# Peak separation of the ion energy distribution in a high-frequency sheath

**Problem.** Singly charged positive ions of mass $M$ cross a collisionless sheath of fixed width $s$. The potential in the sheath has the Child-law shape, and the sheath voltage is $V_0+V_1\sin\omega t$.

- (a) Find the transit time $\tau$ of an ion for $V_1=0$.
- (b) Show that for $\omega\tau\gg1$ the energy distribution at the wafer has two singular peaks, one at each end of its range, and find their separation $\Delta E$.
- (c) Check the result against the case of weak modulation at arbitrary frequency.
- (d) Evaluate $\Delta E$ for Ar⁺ at 13.56 MHz with $V_0$ = 300 V and $s$ = 6 mm, for an assumed amplitude $V_1$ = 150 V.

## Premises and conventions

**P1. Geometry.** The problem is one-dimensional. The sheath edge is at $x=0$ and the wafer is at $x=s$. The width $s$ does not depend on time.

**P2. Field.** The potential is prescribed and is measured from the sheath edge:

$$
\Phi(x,t)=-V(t)\left(\frac{x}{s}\right)^{4/3},\qquad V(t)=V_0+V_1\sin\omega t,\qquad 0<V_1<V_0 . \tag{1}
$$

Here $V_1$ is the amplitude, half of the peak-to-peak swing, and $\omega$ is the angular frequency. The electric field is

$$
\mathcal{E}(x,t)=-\frac{\partial\Phi}{\partial x}=\frac{4V(t)}{3s}\left(\frac{x}{s}\right)^{1/3}. \tag{2}
$$

Because $V_1<V_0$, it points toward the wafer at all times.

**P3. Ions.** All ions have the same mass $M$ and the charge $e>0$. They obey Newton's second law in the field (2), suffer no collisions, and are neither created nor lost inside the sheath.

**P4. Entry.** Ions enter at $x=0$ at a constant rate and with zero speed. An ion that enters at time $t_0$ has $x>0$ for $t>t_0$. This condition is needed because the field vanishes at the edge, so that an ion resting there would also satisfy the equation of motion.

**P5. High frequency.** In part (b), $\omega\tau\gg1$ at a fixed ratio $V_1/V_0$. The ratio itself need not be small.

The symbol $E$ denotes the kinetic energy of an ion on arrival at the wafer. The distribution $f(E)$ counts the ions that arrive during one period and is normalised to $\int f\,dE=1$.

## (a) Transit time in the static field

For $V_1=0$ the potential does not depend on time, so the sum of kinetic and potential energy is conserved. By P4 this sum is zero, and the ion speed $v$ satisfies

$$
\tfrac12Mv^2=eV_0\left(\frac{x}{s}\right)^{4/3}.
$$

Solving for the speed gives

$$
v(x)=v_s\left(\frac{x}{s}\right)^{2/3},\qquad v_s=\sqrt{\frac{2eV_0}{M}}, \tag{3}
$$

where $v_s$ is the speed at the wafer. The time needed to reach the position $x$ is

$$
t-t_0=\int_0^x\frac{d\tilde x}{v(\tilde x)}=\frac{s^{2/3}}{v_s}\int_0^x\tilde x^{-2/3}\,d\tilde x=\frac{3s}{v_s}\left(\frac{x}{s}\right)^{1/3}.
$$

The integral converges at its lower limit because the exponent $-2/3$ is greater than $-1$. Setting $x=s$ gives the transit time:

$$
\boxed{\;\tau=\frac{3s}{v_s}=3s\sqrt{\frac{M}{2eV_0}}\;} \tag{4}
$$

The static trajectory is therefore $x=s\,[(t-t_0)/\tau]^3$. From here on, $\tau$ means the quantity (4), also when $V_1\neq0$.

## (b) The high-frequency distribution

### Step 1. Scaled equation of motion

Introduce the dimensionless quantities

$$
u=\frac{t-t_0}{\tau},\qquad \xi=\frac{x}{s},\qquad \Omega=\omega\tau,\qquad \varepsilon=\frac{V_1}{V_0}.
$$

The entry phase is $\varphi=\omega t_0$, and the phase of the voltage during the flight is $\theta=\omega t=\varphi+\Omega u$. A prime denotes $d/du$, so $\theta'=\Omega$. The subscript $a$ marks a value on arrival, where $\xi=1$.

Multiply Newton's law $M\,d^2x/dt^2=e\mathcal{E}$ by $\tau^2/(Ms)$. By (4), the coefficient on the right becomes $4eV_0\tau^2/(3Ms^2)=6$, and

$$
\xi''=6\,(1+\varepsilon\sin\theta)\,\xi^{1/3}. \tag{5}
$$

Now put $w=\xi^{1/3}$, a variable that runs from 0 to 1 and equals $u$ on the static trajectory. Then $\xi'=3w^2w'$ and $\xi''=3w^2w''+6ww'^2$. Inserting these into (5) and dividing by $3w$ gives

$$
ww''=2\left(1+\varepsilon\sin\theta-w'^2\right). \tag{6}
$$

### Step 2. The arrival energy as a work integral

Let $k$ be the kinetic energy in units of $eV_0$, and let $g=\xi^{4/3}=w^4$ be the shape factor of the potential. Since $dx/dt=(s/\tau)\,\xi'=v_s\xi'/3$,

$$
k=\frac{\xi'^2}{9}=w^4w'^2 .
$$

Differentiating and using (5) gives the work–energy theorem in scaled form:

$$
k'=\tfrac29\,\xi'\xi''=4w^3w'\,(1+\varepsilon\sin\theta)=(1+\varepsilon\sin\theta)\,g'. \tag{7}
$$

At entry $k=g=0$, and on arrival $g=1$. Integration over the flight therefore yields

$$
k_a=\frac{E}{eV_0}=1+\varepsilon\int_0^{u_a}g'\sin\theta\,du . \tag{8}
$$

The static part of the field supplies the energy $eV_0$ whatever the trajectory. The spread in energy comes from the integral, which is taken along the actual trajectory in the oscillating field.

### Step 3. Bounds that do not depend on the frequency

By (5) and P4, $\xi''>0$ after entry, so $\xi'>0$ and $g'>0$. The factor $1+\varepsilon\sin\theta$ in (7) lies between $1-\varepsilon$ and $1+\varepsilon$. Integrating (7) from entry to any later point thus gives $(1-\varepsilon)g\le k\le(1+\varepsilon)g$. Because $k/g=w'^2$, this is the first of the bounds

$$
1-\varepsilon\le w'^2\le1+\varepsilon,\qquad |ww''|\le4\varepsilon,\qquad u_a\le\frac{1}{\sqrt{1-\varepsilon}} . \tag{9}
$$

The second bound follows from the first and (6). The third holds because $w$ rises from 0 to 1 at a rate of at least $\sqrt{1-\varepsilon}$.

In what follows, $O(\Omega^{-n})$ stands for a quantity whose magnitude at large $\Omega$ is at most $C\,\Omega^{-n}$. The constant $C$ may depend on $\varepsilon$, but not on $\Omega$ or $\varphi$.

**Lemma.** Let $G$ and $G'$ be bounded along the trajectory, with bounds independent of $\Omega$ and $\varphi$. Then, for $n=1$ or $2$,

$$
\int_0^{u_a}G\,e^{in\theta}\,du=\left[\frac{G\,e^{in\theta}}{in\Omega}\right]_0^{u_a}-\frac{1}{in\Omega}\int_0^{u_a}G'e^{in\theta}\,du=O(\Omega^{-1}). \tag{10}
$$

The first equality is an integration by parts with $\theta'=\Omega$. The second holds because $G$, $G'$ and, by (9), the length $u_a$ of the interval are bounded. The real and imaginary parts give the same statement for $\cos n\theta$ and $\sin n\theta$.

### Step 4. First integration by parts

In (8), write $\sin\theta=-(\cos\theta)'/\Omega$. The boundary values of $g'=4w^3w'$ are zero at entry and $4w'_a=4\sqrt{k_a}$ on arrival. Hence

$$
k_a=1-\frac{4\varepsilon}{\Omega}\sqrt{k_a}\,\cos\theta_a+\frac{\varepsilon}{\Omega}\int_0^{u_a}g''\cos\theta\,du . \tag{11}
$$

The remaining integral has the same prefactor $1/\Omega$ as the boundary term, so its size has to be established. Differentiating $g'$ and eliminating $ww''$ with (6) gives

$$
g''=12w^2w'^2+4w^3w''=A+8\varepsilon w^2\sin\theta,\qquad A=4w^2\left(w'^2+2\right).
$$

With $2\sin\theta\cos\theta=\sin2\theta$, the integrand of (11) becomes

$$
g''\cos\theta=A\cos\theta+4\varepsilon w^2\sin2\theta .
$$

### Step 5. Second integration by parts

Integrate each of these two terms by parts. Both $A$ and $w^2$ vanish at entry, while on arrival $w=1$ and $A_a=4(k_a+2)$. The result is

$$
\int_0^{u_a}g''\cos\theta\,du=\frac1\Omega\left[A_a\sin\theta_a-2\varepsilon\cos2\theta_a-J\right], \tag{12}
$$

$$
J=\int_0^{u_a}\left(A'\sin\theta-4\varepsilon ww'\cos2\theta\right)du .
$$

A second use of (6) gives the derivative of $A$:

$$
A'=8ww'\left(w'^2+2\right)+8w^2w'w''=B+16\varepsilon ww'\sin\theta,\qquad B=8ww'\left(4-w'^2\right).
$$

With $2\sin^2\theta=1-\cos2\theta$, the integral $J$ splits into three parts:

$$
J=8\varepsilon\int_0^{u_a}ww'\,du+\int_0^{u_a}B\sin\theta\,du-12\varepsilon\int_0^{u_a}ww'\cos2\theta\,du .
$$

The first part equals $8\varepsilon\int_0^1w\,dw=4\varepsilon$. In the other two, the functions $B$ and $ww'$ are bounded by (9), and so are their derivatives

$$
B'=8w'^2\left(4-w'^2\right)+8ww''\left(4-3w'^2\right),\qquad (ww')'=w'^2+ww''.
$$

The lemma (10) therefore applies to both, and $J=4\varepsilon+O(\Omega^{-1})$. Inserting this into (12), and (12) into (11), gives

$$
k_a=1-\frac{4\varepsilon}{\Omega}\sqrt{k_a}\,\cos\theta_a+\frac{\varepsilon}{\Omega^2}\Big[4(k_a+2)\sin\theta_a-2\varepsilon\cos2\theta_a-4\varepsilon\Big]+O(\Omega^{-3}). \tag{13}
$$

### Step 6. Solving for the arrival energy

Equation (13) contains $k_a$ on both sides and is solved by successive substitution. By (9), $k_a=w_a'^2$ is bounded, so (13) shows first that $k_a=1+O(\Omega^{-1})$. Putting this into the right side gives

$$
k_a=1-\frac{4\varepsilon}{\Omega}\cos\theta_a+O(\Omega^{-2}),\qquad \sqrt{k_a}=1-\frac{2\varepsilon}{\Omega}\cos\theta_a+O(\Omega^{-2}).
$$

Substitute once more. The square root contributes $8\varepsilon^2\cos^2\theta_a/\Omega^2$, and $4(k_a+2)$ may be replaced by 12 within the order kept. The terms in $\varepsilon^2/\Omega^2$ combine according to

$$
8\cos^2\theta_a-2\cos2\theta_a-4=2\cos2\theta_a .
$$

The arrival energy as a function of the arrival phase is then

$$
\frac{E}{eV_0}=1-\frac{4\varepsilon}{\Omega}\cos\theta_a+\frac{12\varepsilon}{\Omega^2}\sin\theta_a+\frac{2\varepsilon^2}{\Omega^2}\cos2\theta_a+O(\Omega^{-3}). \tag{14}
$$

Since $-\cos\theta_a=\sin(\theta_a-\pi/2)$, the leading oscillation of the energy lags the sheath voltage by a quarter of a period.

### Step 7. Every arrival phase occurs once per period

To turn (14) into a distribution, the arrival phase must be related to the entry phase. As $u\to0$, equation (7) gives $w'^2=k/g\to1+\varepsilon\sin\varphi$, so the trajectory starts as

$$
\xi\simeq(1+\varepsilon\sin\varphi)^{3/2}u^3 .
$$

This start and equation (5) depend smoothly on $\varphi$, and the ion reaches the wafer with nonzero speed. Hence $\theta_a$ and $E$ are differentiable functions of $\varphi$.

Consider two ions that enter an infinitesimal scaled time $du_0>0$ apart. Let $\delta$ be the lead in $\xi$ of the earlier ion at a common instant. Linearising (5) gives

$$
\delta''=\frac{2(1+\varepsilon\sin\theta)}{w^2}\,\delta .
$$

Just after entry, $\delta\simeq3(1+\varepsilon\sin\varphi)^{3/2}u^2\,du_0$, so $\delta$ and $\delta'$ are positive. The coefficient in the linearised equation is positive as well, so both remain positive up to the wafer. The two arrivals are therefore separated by the positive scaled time $\delta_a/\xi'_a$, which means $d\theta_a/d\varphi>0$.

The voltage is periodic, so raising $\varphi$ by $2\pi$ raises $\theta_a$ by $2\pi$. Together with the monotonic increase, this shows that $\theta_a$ passes once through every phase in each period.

By P4 the entry phase is uniformly distributed, with density $1/(2\pi)$. Conservation of the number of ions then gives the density of arrival phases,

$$
P(\theta_a)=\frac{1}{2\pi}\left(\frac{d\theta_a}{d\varphi}\right)^{-1},
$$

which is periodic, finite and positive.

### Step 8. The two peaks

The ions that arrive with energies in an interval $dE$ come from intervals of entry phase of length $dE/|dE/d\varphi|$. Therefore

$$
f(E)=\frac{1}{2\pi}\sum\left|\frac{dE}{d\varphi}\right|^{-1}=\sum P(\theta_a)\left|\frac{dE}{d\theta_a}\right|^{-1}, \tag{15}
$$

where the sums run over the phases in one period that lead to the energy $E$. The derivative $dE/d\varphi$ vanishes at the lowest and at the highest arrival energy, so $f$ diverges at both ends of its range.

To leading order, (14) reads

$$
E=eV_0-b\cos\theta_a,\qquad b=\frac{4eV_1}{\Omega}.
$$

Each energy with $|E-eV_0|<b$ is reached at the two phases $\pm\theta_E$, where $\cos\theta_E=(eV_0-E)/b$. At both of them, $|dE/d\theta_a|=b\,|\sin\theta_E|=\sqrt{b^2-(E-eV_0)^2}$. Equation (15) becomes

$$
f(E)=\frac{P(\theta_E)+P(-\theta_E)}{\sqrt{b^2-(E-eV_0)^2}},\qquad |E-eV_0|<b, \tag{16}
$$

and $f=0$ outside this interval. The numerator is finite and positive, so (16) is finite inside the interval and has an integrable inverse-square-root peak at each end. The function $P$ sets the weights of the two peaks, while their positions are the extreme values of $E$.

### Step 9. The peak separation

The leading term of (14) has its minimum at $\theta_a=0$ and its maximum at $\theta_a=\pi$. The terms in $\Omega^{-2}$ displace these phases by $O(\Omega^{-1})$. Because the leading term is stationary there, the displacement changes $E/(eV_0)$ by $O(\Omega^{-3})$.

The extremes can thus be evaluated at $0$ and $\pi$, where $\sin\theta_a=0$ and $\cos2\theta_a=1$. The peaks lie at

$$
E_\pm=eV_0\left[1\pm\frac{4\varepsilon}{\Omega}+\frac{2\varepsilon^2}{\Omega^2}+O(\Omega^{-3})\right]. \tag{17}
$$

The term in $\Omega^{-2}$ moves both peaks upward by the same amount and cancels in the difference:

$$
\Delta E=E_+-E_-=\frac{8eV_1}{\Omega}\left[1+O(\Omega^{-2})\right].
$$

Restoring $\Omega=\omega\tau$ and inserting (4) gives the high-frequency width:

$$
\boxed{\;\Delta E=\frac{8eV_1}{\omega\tau}=\frac{8eV_1}{3\omega s}\sqrt{\frac{2eV_0}{M}}\;} \tag{18}
$$

Equation (18) holds under P1 to P5, that is, for collisionless ions entering from rest into a Child-law profile of fixed width, with $V_1<V_0$ and $\omega\tau\gg1$. Its relative correction is of order $(\omega\tau)^{-2}$.

Two consequences follow. First, with the other quantities held fixed, the separation is proportional to $V_1$ and to $\sqrt{V_0}$, and inversely proportional to $\omega$, $s$ and $\sqrt M$. Raising the frequency therefore narrows the distribution about $eV_0$, and a lighter ion has a wider distribution in the same field.

Second, by (2) the oscillating field at the wafer has the amplitude $\mathcal{E}_1=4V_1/(3s)$, so (18) can be written as

$$
\frac{\Delta E}{2}=e\,\mathcal{E}_1\,\frac{v_s}{\omega}. \tag{19}
$$

The half-width equals the work done by the force $e\mathcal{E}_1$ over the distance $v_s/\omega$ that an ion of speed $v_s$ covers in one radian of the cycle.

## (c) Check: weak modulation at arbitrary frequency

Drop P5 and let $\varepsilon\to0$ at fixed $\Omega$. The integral in (8) already carries a factor $\varepsilon$. To first order it may therefore be taken along the static trajectory, on which $w=u$, $g'=4u^3$ and $u_a=1$:

$$
E=eV_0+eV_1\,\mathrm{Im}\!\left[e^{i\varphi}T(\Omega)\right],\qquad T(\Omega)=\int_0^14u^3e^{i\Omega u}\,du .
$$

This is $E=eV_0+eV_1|T|\sin(\varphi+\arg T)$, a sinusoid in the uniformly distributed entry phase. Each energy inside the range is reached twice per period, and (15) gives

$$
f(E)=\frac{1}{\pi\sqrt{(eV_1|T|)^2-(E-eV_0)^2}} .
$$

This distribution integrates to one and has two peaks of equal weight, separated by

$$
\Delta E=2eV_1\,|T(\Omega)| . \tag{20}
$$

Three integrations by parts, followed by the integration of the exponential, give

$$
T(\Omega)=\frac{4e^{i\Omega}}{\Omega}\left[-i\left(1-\frac{6}{\Omega^2}\right)+\frac{3}{\Omega}-\frac{6\left(1-e^{-i\Omega}\right)}{\Omega^3}\right]. \tag{21}
$$

For $\Omega\to0$, the defining integral gives $T\to1$ and $\Delta E\to2eV_1$, so the ions sample the full swing of the voltage. For large $\Omega$, the squared modulus of the bracket in (21) is

$$
\left(1-\frac{6}{\Omega^2}\right)^2+\frac{9}{\Omega^2}+O(\Omega^{-3})=1-\frac{3}{\Omega^2}+O(\Omega^{-3}).
$$

Taking the square root and inserting it into (20) gives

$$
\Delta E=\frac{8eV_1}{\Omega}\left[1-\frac{3}{2\Omega^2}+O(\Omega^{-3})\right]. \tag{22}
$$

This reproduces (18), confirms that there is no relative correction of order $1/\Omega$, and supplies the coefficient of the $\Omega^{-2}$ correction for weak modulation.

The frequency parameter $\Omega$ alone fixes the ratio $\Delta E/(2eV_1)$ in both the weak-modulation result (20) and the high-frequency result (18), which the figure compares on logarithmic axes. The weak-modulation width stays near the full swing at small $\Omega$, bends over around $\Omega=4$, where the two limiting forms cross, and then approaches the line $4/\Omega$ from below. The Ar⁺ example of part (d), marked at $\Omega$ = 40.3, lies well inside the range where the two curves merge.

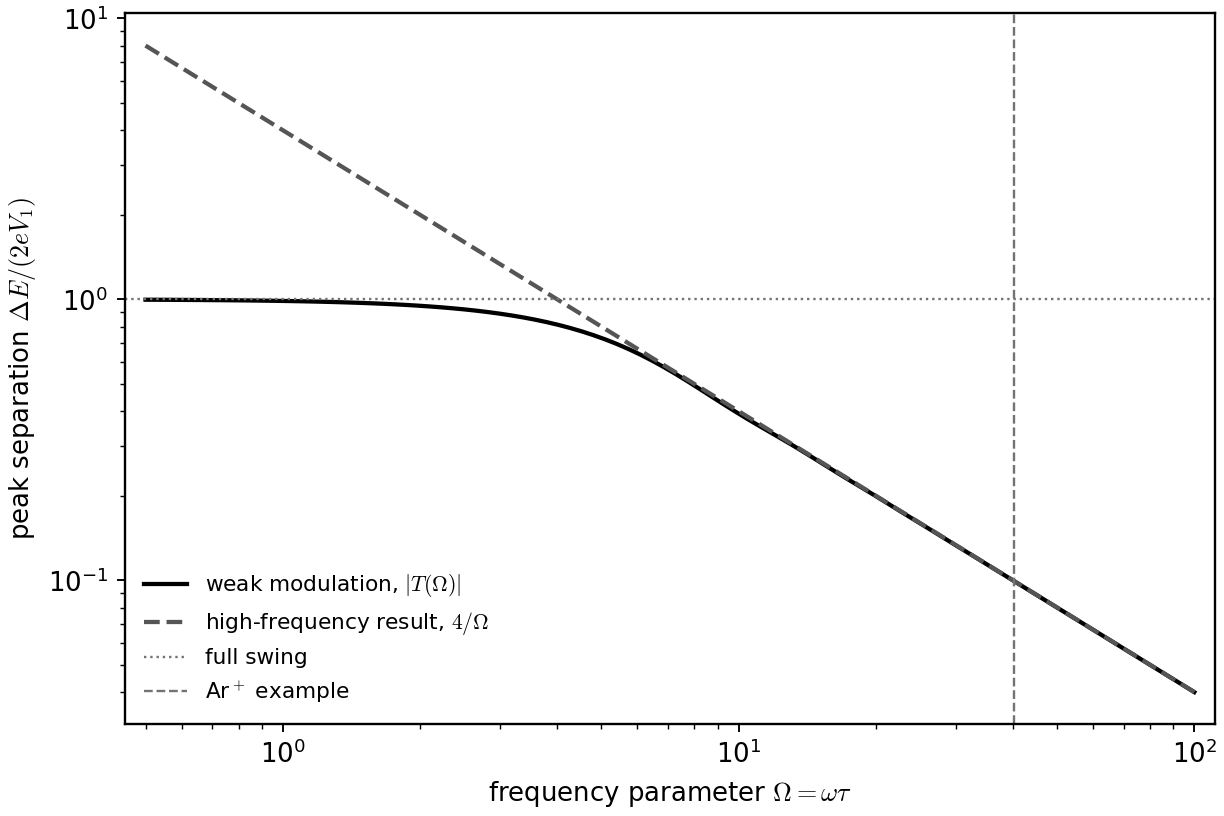

## (d) Numerical illustration

Take Ar⁺ with $M$ = 39.95 amu, a frequency $\omega/2\pi$ = 13.56 MHz, $V_0$ = 300 V and $s$ = 6 mm. With the assumed amplitude $V_1$ = 150 V, the modulation depth is $\varepsilon$ = 0.50. The energies below are those of the model sheath P1 to P4 with this amplitude.

| Quantity | Formula | Value |
|---|---|---|
| Angular frequency | $\omega$ | 8.52 × 10⁷ s⁻¹ |
| Period | $2\pi/\omega$ | 73.7 ns |
| Speed at the wafer in the static field | $v_s=\sqrt{2eV_0/M}$ | 38.1 km/s |
| Transit time | $\tau=3s/v_s$ | 473 ns |
| Transit time in periods | $\omega\tau/2\pi$ | 6.41 |
| Frequency parameter | $\Omega=\omega\tau$ | 40.3 |

Here $\varepsilon<1$ and $\Omega$ is large compared with one, as P2 and P5 require. At this $\Omega$, the ratio of the weak-modulation width (20) to the high-frequency width (18) is $\Omega|T|/4$ = 0.9991.

By (17), the peaks lie 14.9 eV on either side of a midpoint that is 0.092 eV above $eV_0$. They are at $E_-$ = 285.2 eV and $E_+$ = 315.0 eV.

Their separation is the fraction $4/\Omega$ = 0.0993 of the full swing $2eV_1$ = 300 eV. Equation (18) gives

$\Delta E=8eV_1/(\omega\tau)$ = **29.8 eV**.